# Two derivative definitions of threshold that coincide

## The model and the claim

Take a long-channel nMOSFET on bulk silicon, described by a model with these conventions.

- $V_g$ is the gate voltage and $V_t$ a constant threshold parameter, both referred to the source.
- $U = nkT/q$ is the voltage scale, where $q$ is the elementary charge and $n$ a constant slope factor.
- $v = (V_g - V_t)/U$ is the scaled gate voltage.
- $Q > 0$ is the magnitude of the inversion charge per area, in units that give the charge law the form

$$v = Q + \ln Q .$$

The drain voltage is small and fixed, and the drain current is $I_d = KQ$, where $K > 0$ does not depend on $V_g$. The transconductance is $g_m = dI_d/dV_g$.

Two definitions of threshold are compared:

1. **Current criterion:** the gate voltage at which $d^2I_d/dV_g^2$ peaks.
2. **Efficiency criterion:** the gate voltage at which $g_m/I_d$ falls most steeply, that is, where $d(g_m/I_d)/dV_g$ is most negative.

**Result.** Both criteria select $Q = 1/2$. There $g_m/I_d$ is $2/3$ of its upper limit $1/U$, and

$$V_g = V_t - \left(\ln 2 - \tfrac12\right)\frac{nkT}{q} .$$

The scaled voltage at this point is $v =$ −0.193.

Cover the text below each **Predict** prompt and answer it before reading on.

## Derivation 1: differentiate through the charge

This route computes the two curves separately, with $Q$ as the parameter, and then compares them.

**Step 1. One charge for each gate voltage.** The charge law gives

$$\frac{dv}{dQ} = 1 + \frac1Q > 0 .$$

As $Q$ runs from $0$ to $\infty$, $v$ rises from $-\infty$ to $\infty$. Each gate voltage therefore has one charge, and

$$\frac{dQ}{dv} = \frac{Q}{1+Q} .$$

> **Predict.** What is the second derivative of $Q$ with respect to $v$? Remember that the right-hand side depends on $v$ through $Q$.

**Step 2. Curvature of the current.** By the chain rule,

$$\frac{d^2Q}{dv^2} = \frac{d}{dQ}\!\left(\frac{Q}{1+Q}\right)\frac{dQ}{dv}
= \frac{1}{(1+Q)^2}\cdot\frac{Q}{1+Q} = \frac{Q}{(1+Q)^3} .$$

Each derivative with respect to $V_g$ brings a factor $1/U$, so

$$\frac{d^2I_d}{dV_g^2} = \frac{K}{U^2}\,\frac{Q}{(1+Q)^3} .$$

**Step 3. Slope of the efficiency.** The ratio $g_m/I_d$ is

$$\frac{g_m}{I_d} = \frac{1}{U}\,\frac1Q\,\frac{dQ}{dv} = \frac{1}{U}\,\frac{1}{1+Q} .$$

It approaches its upper limit $1/U$ as $Q \to 0$.

> **Predict.** Differentiate this ratio once more with respect to $V_g$. How does the answer compare with Step 2?

$$\frac{d}{dV_g}\!\left(\frac{g_m}{I_d}\right) = -\frac{1}{U^2}\,\frac{1}{(1+Q)^2}\cdot\frac{Q}{1+Q}
= -\frac{1}{U^2}\,\frac{Q}{(1+Q)^3} .$$

The same function, $H(Q) = Q/(1+Q)^3$, governs both criteria. Where $H$ is largest, the current has its greatest curvature and the efficiency its steepest fall.

**Step 4. Locate the peak.**

> **Predict.** $H$ tends to zero for small and for large $Q$. At which $Q$ does it turn over?

$$\frac{dH}{dQ} = \frac{(1+Q) - 3Q}{(1+Q)^4} = \frac{1-2Q}{(1+Q)^4} .$$

This is positive for $Q < 1/2$ and negative for $Q > 1/2$. Since $Q$ increases with $V_g$, the function rises up to $Q = 1/2$ and falls beyond it, so this point is the single peak along the gate-voltage axis. Its height is $H(1/2) = 4/27$.

**Step 5. Return to measurable quantities.** At $Q = 1/2$ the efficiency is $1/(1+Q) = 2/3$ of its limit. The charge law gives $v = 1/2 + \ln(1/2) = 1/2 - \ln 2$, which is the stated gate voltage.

## Derivation 2: a sum rule and a factorisation

This route proves the coincidence before the location is known. It then uses the efficiency as the variable and finds the extremum by algebra, without setting a derivative to zero.

**Step 1. Differentiate the charge law as it stands.** Define

$$u = \frac{dQ}{dv}, \qquad g = \frac{d\ln Q}{dv} .$$

Since $I_d = KQ$ with constant $K$, these are scaled forms of the measured quantities:

$$g_m = \frac{K}{U}\,u, \qquad \frac{g_m}{I_d} = \frac{g}{U} .$$

> **Predict.** What does $v = Q + \ln Q$ become when each term is differentiated with respect to $v$?

$$1 = u + g .$$

The scaled transconductance and the scaled efficiency add up to one at every gate voltage. A second differentiation gives $du/dv = -\,dg/dv$, or in the original quantities

$$\frac{d^2I_d}{dV_g^2} = -K\,\frac{d}{dV_g}\!\left(\frac{g_m}{I_d}\right) .$$

The two curves are proportional with a negative constant. A peak of the left side is a steepest fall of $g_m/I_d$, so the two criteria coincide.

**Step 2. Write the gate voltage in terms of the efficiency.** From the definitions, $u = Qg$. The sum rule becomes $g(1+Q) = 1$, so $0 < g < 1$ and

$$Q = \frac{1-g}{g} .$$

Substitution into the charge law gives

$$v(g) = \frac{1-g}{g} + \ln\frac{1-g}{g} .$$

> **Predict.** The steepest fall of $g$ against $v$ is the smallest magnitude of $dv/dg$. What is $dv/dg$?

$$\frac{dv}{dg} = -\frac{1}{g^2} - \frac{1}{g(1-g)} = -\frac{1}{g^2(1-g)} .$$

The reciprocal is the slope sought:

$$-\frac{dg}{dv} = g^2(1-g) .$$

**Step 3. Bound the slope by algebra.**

> **Predict.** Can $g^2(1-g)$ exceed $4/27$ for $0 < g < 1$? Subtract it from $4/27$ and try to factor.

$$\frac{4}{27} - g^2(1-g) = \left(g - \frac23\right)^2\left(g + \frac13\right) .$$

Expanding the right side confirms the identity. For $0 < g < 1$ the second factor is positive and the first is a square. The difference is therefore never negative, and it vanishes at $g = 2/3$ alone. The steepest fall lies at $g = 2/3$, with scaled slope $-4/27$.

**Step 4. Read off the charge and the voltage.** With $g = 2/3$,

$$Q = \frac{1-2/3}{2/3} = \frac12, \qquad v = \frac12 - \ln 2 .$$

The second derivation reaches the same point.

## Numbers for the model transistor

Let $T =$ 300 K and $n =$ 1.3. Then $U =$ 33.6 mV, and the upper limit of $g_m/I_d$ is 29.8 V⁻¹. At the common point the ratio is 19.8 V⁻¹.

> **Predict.** Does the common point lie above or below $V_t$?

It lies below, because $\ln 2 > 1/2$. The offset $V_g - V_t$ is −6.49 mV. For an assumed $V_t$ of 0.45 V, both criteria return 0.4435 V. To recover $V_t$ from the extracted voltage, add $(\ln 2 - 1/2)U$.

Do the transconductance and the efficiency change fastest at the same gate voltage? The plot shows $U g_m/K$, $U g_m/I_d$ and the function $H(Q)$ against $V_g - V_t$, with $T =$ 300 K and $n =$ 1.3 held fixed. The first curve rises most steeply and the second falls most steeply at the marked voltage just below $V_t$, where $H$ peaks.

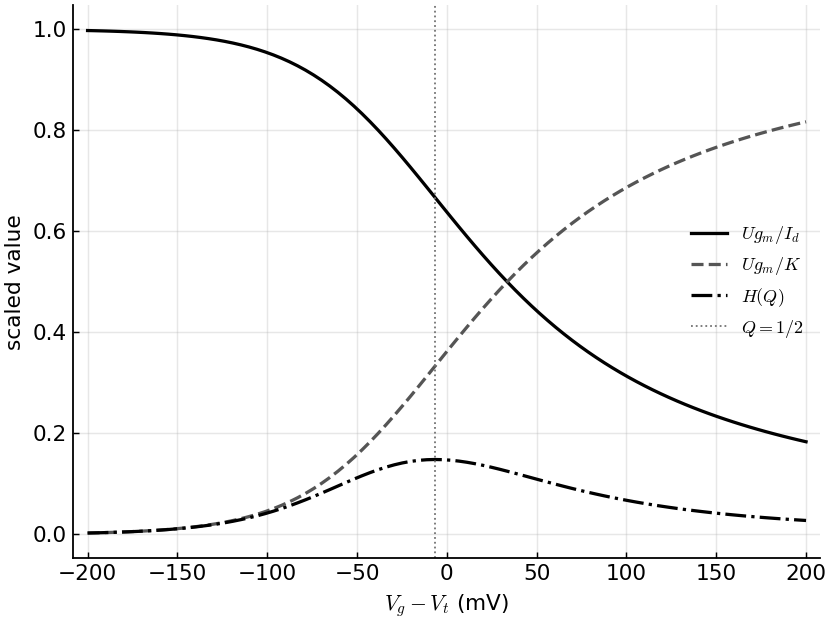

Three points on the curves show the turnover:

| $Q$ | $V_g - V_t$ (mV) | $U g_m/I_d$ | $H(Q)$ |
|---|---:|---:|---:|
| 1/4 | −38.2 | 0.800 | 0.128 |
| 1/2 | −6.49 | 0.667 | 0.148 |
| 1 | 33.6 | 0.500 | 0.125 |

## What each route assumes

**Both routes** assume the charge law with constant $V_t$, $n$ and $T$, and $I_d = KQ$ with $K$ independent of $V_g$. To see where the last premise enters, let $K$ vary and let primes denote derivatives with respect to $V_g$:

$$\frac{g_m}{I_d} = \frac{K'}{K} + \frac{Q'}{Q}, \qquad I_d'' = KQ'' + 2Q'K' + K''Q .$$

The terms with $K'$ and $K''$ are absent from both derivations. When they are present, the proportionality between the two curves no longer follows.

**Derivation 1** also uses the fact that $v(Q)$ is smooth and increasing, which permits the chain rule and carries the peak from the $Q$ axis to the $V_g$ axis. Its procedure does not presuppose the coincidence: the two derivatives are computed separately and turn out to share $H(Q)$.

**Derivation 2** also uses the fact that $v$ is a sum of a term linear in $Q$ and a term linear in $\ln Q$. For $v = aQ + b\ln Q$ with positive constants $a$ and $b$, the same step gives $1 = au + bg$. The two criteria then still coincide, while the location depends on the constants. The values $Q = 1/2$ and $g = 2/3$ belong to $a = b = 1$, where the factorisation applies on the interval $0 < g < 1$.